# Acoustic sum rule: what a violation does, and the smallest repair

**Student:** My force constants for an Al(111) slab give a nonzero acoustic frequency at $\Gamma$. Why should it be zero?

**Lecturer:** Take a slab with $n$ atoms per surface cell. Displace atom $i$ by $\mathbf u_i$ in every cell alike, and let $U(\mathbf u_1,\dots,\mathbf u_n)$ be the energy per cell, assumed twice continuously differentiable. The $\Gamma$-point force constants are

$$\Phi_{i\alpha,j\beta}=\frac{\partial^2U}{\partial u_{i\alpha}\,\partial u_{j\beta}}\Big|_{0},$$

with all periodic images already included. The order of differentiation does not matter, so $\Phi=\Phi^T$: this is index symmetry. A rigid shift $\mathbf a$ of the whole slab leaves $U$ unchanged. Differentiating $U(\mathbf u_1+\mathbf a,\dots,\mathbf u_n+\mathbf a)=U(\mathbf u_1,\dots,\mathbf u_n)$ with respect to $a_\beta$ and $u_{i\alpha}$ gives the acoustic sum rule

$$\sum_j\Phi_{i\alpha,j\beta}=0 .$$

The squared frequencies $\omega^2$ are the eigenvalues of $D_{i\alpha,j\beta}=\Phi_{i\alpha,j\beta}/\sqrt{m_im_j}$. Let $M=\sum_i m_i$. The three orthonormal vectors

$$t^{(\beta)}_{i\alpha}=\sqrt{m_i/M}\;\delta_{\alpha\beta}$$

describe rigid shifts, and the sum rule gives $Dt^{(\beta)}=0$. Hence there are three zero frequencies.

## The frequency produced by a violation

**Student:** My computed matrix obeys neither rule. What do I get then?

**Lecturer:** Symmetrise it first: $\Psi=(\Phi+\Phi^T)/2$, where $\Phi$ now means your raw matrix. Write $\Psi=\Phi^0+\varepsilon E$ with $\varepsilon>0$ and $E$ symmetric, where $\Phi^0$ obeys both rules. Assume that, apart from the three zeros, all eigenvalues of the dynamical matrix of $\Phi^0$ are positive. In an orthonormal basis that begins with the three $t^{(\beta)}$,

$$D=\begin{pmatrix}\varepsilon A&\varepsilon B\\ \varepsilon B^T&K_\varepsilon\end{pmatrix},\qquad K_\varepsilon=K+\varepsilon G,$$

with $K$ positive definite. The masses cancel in the first block:

$$\varepsilon A_{\alpha\beta}=\sum_{ij}\sqrt{\frac{m_i}{M}}\,\frac{\varepsilon E_{i\alpha,j\beta}}{\sqrt{m_im_j}}\,\sqrt{\frac{m_j}{M}}=\frac{S_{\alpha\beta}}{M},\qquad S_{\alpha\beta}=\sum_{ij}\Psi_{i\alpha,j\beta}.$$

The last step uses that $\Phi^0$ adds nothing to the sum.

**Student:** You have thrown away $B$. Why is that allowed?

**Lecturer:** It needs a bound. Let $\alpha_1\le\alpha_2\le\alpha_3$ be the eigenvalues of $A$, and $\lambda_1\le\lambda_2\le\lambda_3$ the three lowest of $D$. Using trial vectors from the translation space, the Courant–Fischer theorem gives $\lambda_a\le\varepsilon\alpha_a$.

For the other side, take $\varepsilon$ small enough that $K_\varepsilon$ is positive definite. For a vector with parts $t$ and $y$, completing the square gives

$$2\varepsilon\,t^TBy+\tfrac12y^TK_\varepsilon y\;\ge\;-2\varepsilon^2\,t^TBK_\varepsilon^{-1}B^Tt\;\ge\;-2\varepsilon^2b\,|t|^2,$$

where $b$ is the largest eigenvalue of $BK_\varepsilon^{-1}B^T$ and stays bounded as $\varepsilon\to0$. The quadratic form of $D$ is therefore at least that of the block-diagonal matrix with blocks $\varepsilon A-2\varepsilon^2b$ and $K_\varepsilon/2$. For small $\varepsilon$ the three lowest eigenvalues of that matrix come from the first block. Courant–Fischer then yields

$$\varepsilon\alpha_a-2\varepsilon^2b\;\le\;\lambda_a\;\le\;\varepsilon\alpha_a .$$

So, to first order in the violation,

$$\boxed{\;\omega_a^2(\Gamma)=\text{eigenvalues of }\frac1M\sum_{ij}\Psi_{ij}\;}$$

where $\Psi_{ij}$ is the $3\times3$ block of atoms $i$ and $j$. A negative eigenvalue means an imaginary frequency.

**Student:** Then may I stop once the total sum $S$ vanishes?

**Lecturer:** No. Take two equal masses $m$ moving along one direction, with

$$\Psi=\begin{pmatrix}k+\eta&-k\\-k&k-\eta\end{pmatrix},\qquad k>0,\ \eta\neq0.$$

The total is zero, but the row sums are $\pm\eta$. The lower eigenvalue gives $\omega^2=(k-\sqrt{k^2+\eta^2})/m<0$. The first-order term vanishes and the second-order term makes the frequency imaginary. Each row sum has to vanish.

The scaled squared frequency $m\omega^2/k$ of the lower mode is plotted against $\eta/k$ for this two-atom example, with the total sum held at zero. The first-order value stays at zero, while the full result drops below it for either sign of $\eta$. The second-order term $-\eta^2/(2k^2)$ follows the full result for small violations and falls too low for larger ones.

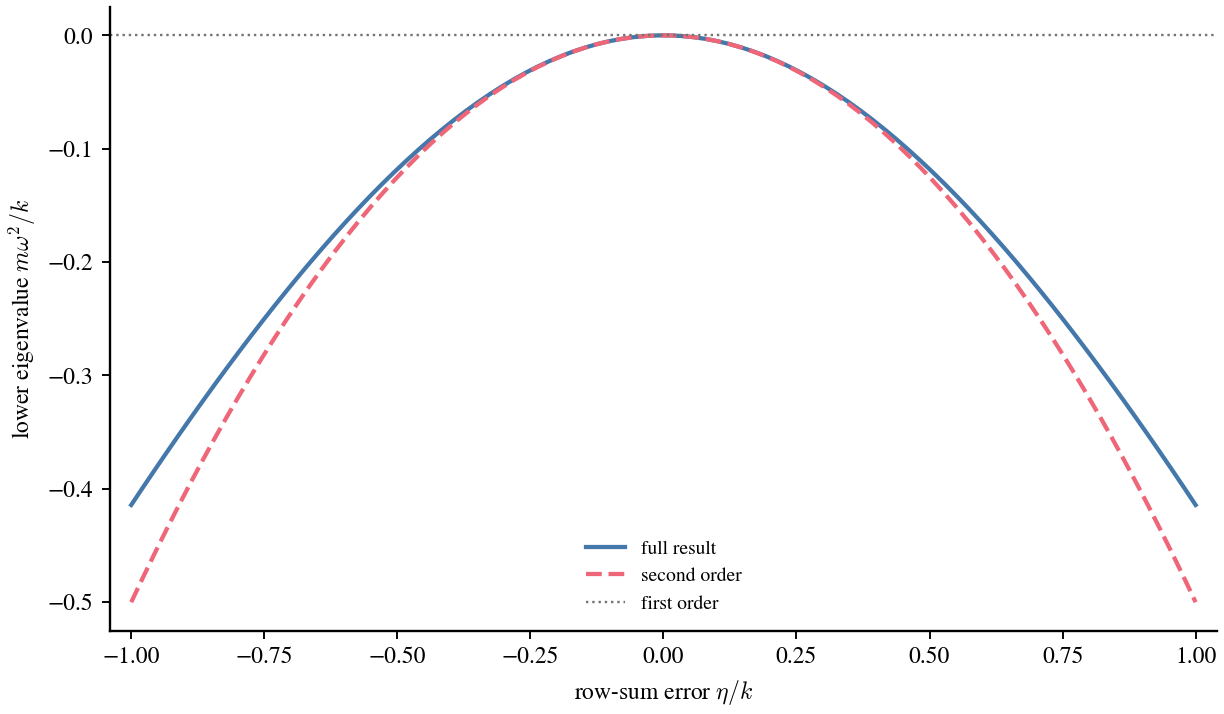

## The nearest admissible constants

**Student:** Many matrices satisfy the rules. Which one should I take?

**Lecturer:** One choice is the matrix that changes your data least. Put the constants in a vector $\varphi$, measure changes by the Euclidean length, and write all the linear rules as $C\varphi=0$. The claim is that the nearest admissible vector is

$$\boxed{\;\varphi^*=\varphi-C^T(CC^T)^+C\varphi\;}$$

where $^+$ denotes the Moore–Penrose pseudoinverse.

*It is admissible.* If $CC^Ty=0$, then $|C^Ty|^2=y^TCC^Ty=0$. So $CC^T$ and $C^T$ have the same kernel, and taking orthogonal complements shows that $CC^T$ and $C$ have the same range. The matrix $CC^T(CC^T)^+$ is the orthogonal projector onto that range, so it leaves $C\varphi$ unchanged. Therefore $C\varphi^*=C\varphi-C\varphi=0$.

*It is nearest.* The change $\varphi-\varphi^*$ has the form $C^Tz$. For any admissible $\psi$, the difference $\psi-\varphi^*$ satisfies $C(\psi-\varphi^*)=0$, so it is orthogonal to $C^Tz$. Pythagoras gives

$$|\varphi-\psi|^2=|\varphi-\varphi^*|^2+|\varphi^*-\psi|^2 .$$

The minimum is at $\psi=\varphi^*$ and nowhere else.

**Student:** Why not an ordinary inverse?

**Lecturer:** Because the rules can be redundant. For a $2\times2$ matrix with entries $p,q$ in the first row and $r,s$ in the second, impose $p+q=0$, $r+s=0$, $q-r=0$ and $p+r=0$. The fourth expression is the first minus the third, so $CC^T$ is singular. The pseudoinverse still works and returns

$$\frac{p-q-r+s}{4}\begin{pmatrix}1&-1\\-1&1\end{pmatrix}.$$

## A closed form, and the alternating route

**Student:** Must I build $C$ for the slab?

**Lecturer:** Not if every entry of the $3n\times3n$ matrix may change. Let $T_{i\alpha,j\beta}=\delta_{\alpha\beta}/n$, which averages displacements over atoms, and $Q=1-T$. Both are orthogonal projectors. The sum rule reads $\Phi T=0$. The nearest matrix obeying both rules is

$$\Phi^*=Q\Psi Q,\qquad \Phi^*_{ij}=\Psi_{ij}-\frac{r_i+r_j^T}{n}+\frac{S}{n^2},\qquad r_i=\sum_j\Psi_{ij}.$$

It is symmetric and $\Phi^*T=0$. Any other admissible $X$ satisfies $XT=0$ and, by symmetry, $TX=0$, so $X=QXQ$. Then

$$\mathrm{tr}(X^T\Phi^*)=\mathrm{tr}(QXQ\Psi)=\mathrm{tr}(X\Psi)=\mathrm{tr}(X^T\Phi),$$

since the antisymmetric part of $\Phi$ has zero trace against a symmetric $X$. The change is orthogonal to all admissible matrices, and the Pythagoras argument applies.

**Student:** Suppose I remove the row sums, symmetrise, and repeat. Removing row sums spoils the symmetry, and symmetrising spoils the row sums. Why would that settle?

**Lecturer:** Each step is itself a nearest-point projection. Removing row sums is $X\mapsto XQ$. Its change $XT$ is orthogonal to every $Y$ with $YT=0$, because $\mathrm{tr}(Y^TXT)=\mathrm{tr}((YT)^TX)=0$. Symmetrising removes an antisymmetric part, which is orthogonal to every symmetric matrix.

Start from $\Psi$ and split it into $Q\Psi Q+Q\Psi T+T\Psi Q+T\Psi T$. Multiplication by $Q$ on the right leaves $Q\Psi Q+T\Psi Q$. Symmetrising gives $Q\Psi Q+\tfrac12(Q\Psi T+T\Psi Q)$. Each further cycle halves the mixed part again, so after $\ell\ge1$ cycles

$$X_\ell=Q\Psi Q+2^{-\ell}\,(Q\Psi T+T\Psi Q)\;\longrightarrow\;\Phi^* .$$

If some entries are held at zero, omit them from $\varphi$. The formula with $C$ still holds, and von Neumann's theorem on alternating projections between two subspaces gives convergence to the same nearest point.

**Student:** Does the least change bring me closer to the true constants?

**Lecturer:** It cannot take you farther away. The true $\Phi^0$ is admissible, so setting $\psi=\Phi^0$ in Pythagoras gives

$$|\Phi^*-\Phi^0|^2=|\Phi-\Phi^0|^2-|\Phi-\Phi^*|^2 .$$

That does not make $\Phi^*$ the admissible matrix closest to $\Phi^0$, as the numbers will show.

## Five layers of Al(111)

**Lecturer:** Take five layers with one atom per layer and cell. The threefold axis along the surface normal keeps normal motion separate from in-plane motion at $\Gamma$, so one coordinate per layer suffices. As a model, join neighbouring layers by equal springs $k$ fitted to bulk elasticity.

A uniaxial strain $e$ along [111] makes all nine strain components $e/3$. The cubic elastic energy density is then $\tfrac12C_Le^2$ with

$$C_L=\frac{C_{11}+2C_{12}+4C_{44}}{3}.$$

The room-temperature values listed by Blaschke, $C_{11}$ = 106.75 GPa, $C_{12}$ = 60.41 GPa and $C_{44}$ = 28.34 GPa, give $C_L$ = 114 GPa. With cubic lattice parameter $a$, the area per atom is $\sqrt3a^2/4$ and the layer spacing is $d=a/\sqrt3$. Equating $\tfrac12k(ed)^2$ to the elastic energy of one atom's volume gives $k=\tfrac34aC_L$. For an assumed $a$ = 4.0 Å, $k$ = 34.1 N/m.

Now add assumed errors. The diagonal entries, from layer 1 to 5, are off by -0.3, -0.1, -0.2, -0.1 and -0.3 N/m. Entry (1,2) is off by 0.2 N/m, while (2,1) has no error.

**Student:** So the total is $S$ = -0.8 N/m, and I divide by five masses of 26.98 amu?

**Lecturer:** Yes. Since $\omega^2$ is negative, we quote $|\omega|/2\pi$ for the imaginary acoustic frequency.

| Quantity | Value in THz |
|---|---|
| Imaginary acoustic frequency, first order | 0.3008 |
| Imaginary acoustic frequency, diagonalising $\Psi$ | 0.3010 |
| Lowest interlayer vibration, from $\Psi$ | 2.693 |
| Lowest interlayer vibration, from $\Phi^*$ | 2.693 |

The two acoustic values of $\omega^2$ agree within one percent. After the repair the acoustic frequency is zero, because $Q\Psi Q$ annihilates the rigid shift. With equal masses the repair leaves the block $K_\varepsilon$ untouched and removes its coupling to the translations.

**Student:** Could I instead subtract each row sum of $\Psi$ from its diagonal entry?

**Lecturer:** That is admissible here too. Compare the two, measuring distance by the root of the summed squared entries:

| Matrix | Distance from raw data (N/m) | Distance from spring model (N/m) |
|---|---|---|
| Raw $\Phi$ | 0 | 0.529 |
| Least change $\Phi^*$ | 0.258 | 0.462 |
| Diagonal repair | 0.447 | 0.200 |

The least-change matrix stays nearer the raw data and also moves towards the spring model. The diagonal repair changes the data more, yet ends closer to the model for these assumed errors, most of which sit on the diagonal. Least change minimises the alteration of the data; it does not identify where the errors arose.